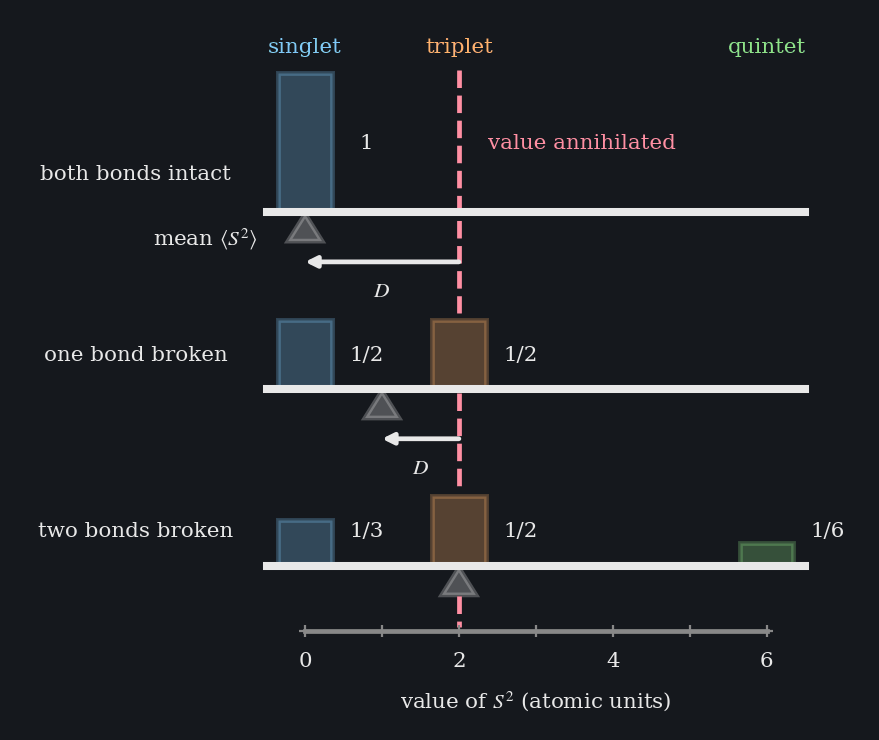

**Examiner:** These are the spin components of an unrestricted Hartree–Fock determinant with equal numbers of α and β electrons. Bar heights are weights. What does the wedge add?

**Student:** It marks the balance point of the bars, the mean $\langle S^2\rangle$. In the top row it sits under the singlet.

**Examiner:** And the arrow?

**Student:** It runs from the triplet value to the mean, so $D=\langle S^2\rangle-2$, negative here. Annihilating the triplet means applying $S^2-2$. The mean of that operator is $D$, and the projected energy is $\langle H(S^2-2)\rangle/D$.

**Examiner:** Break one bond completely. Does the shorter arrow do any harm?

**Student:** No. The triplet bar stands on the dashed line and contributes nothing. The singlet's weight times its signed distance from the line equals $D$, so the ratio is exactly the singlet component's energy.

**Examiner:** Now the second bond.

**Student:** The arrow is gone and the wedge is on the line. The determinant has become a triplet, so annihilation leaves nothing.

**Examiner:** Which bars in the bottom row stand off the line?

**Student:** The singlet and the quintet. So half the weight survives, and I was wrong: the mean is 2 because the two sides balance. Weight times signed distance gives $-2/3$ on the left and $+2/3$ on the right.

**Examiner:** Then what does the annihilated function contain?

**Student:** Its weights go with the distance squared, so the signs no longer cancel: $4/3$ for the singlet, $8/3$ for the quintet. The smallest bar becomes the larger component. After normalization $\langle S^2\rangle=\tfrac23\cdot 6=4$. Annihilation has doubled the mean it was meant to lower.

**Examiner:** Move the wedge slightly left of the line, with the bonds almost broken. What happens to the energy?

**Student:** Each component's energy $E_S$ is multiplied by weight times signed distance, divided by $D$. With $D$ small and negative, the singlet gets a large positive factor and the quintet a large negative one. The factors add to 1, so

$$E=E_0-|p_2|\,(E_2-E_0),\qquad p_2=\frac{4w_2}{D},$$

where $w_2$ is the green bar's weight. If the quintet lies above the singlet, the result falls below the singlet.

**Examiner:** Put in numbers. For water in a minimal basis, with both O–H bonds stretched to 6 bohr, $D=-0.00078$ and $E_2-E_0=0.343$ millihartree.

**Student:** With the green bar's weight, $|p_2|$ is about 850. The energy comes out about 0.29 hartree too low, from a splitting of a third of a millihartree.

**Examiner:** So what must you check before trusting this projection?

**Student:** Whether anything stands to the right of the dashed line. With only singlet and triplet present, a short arrow is harmless. With a quintet, it is a long lever.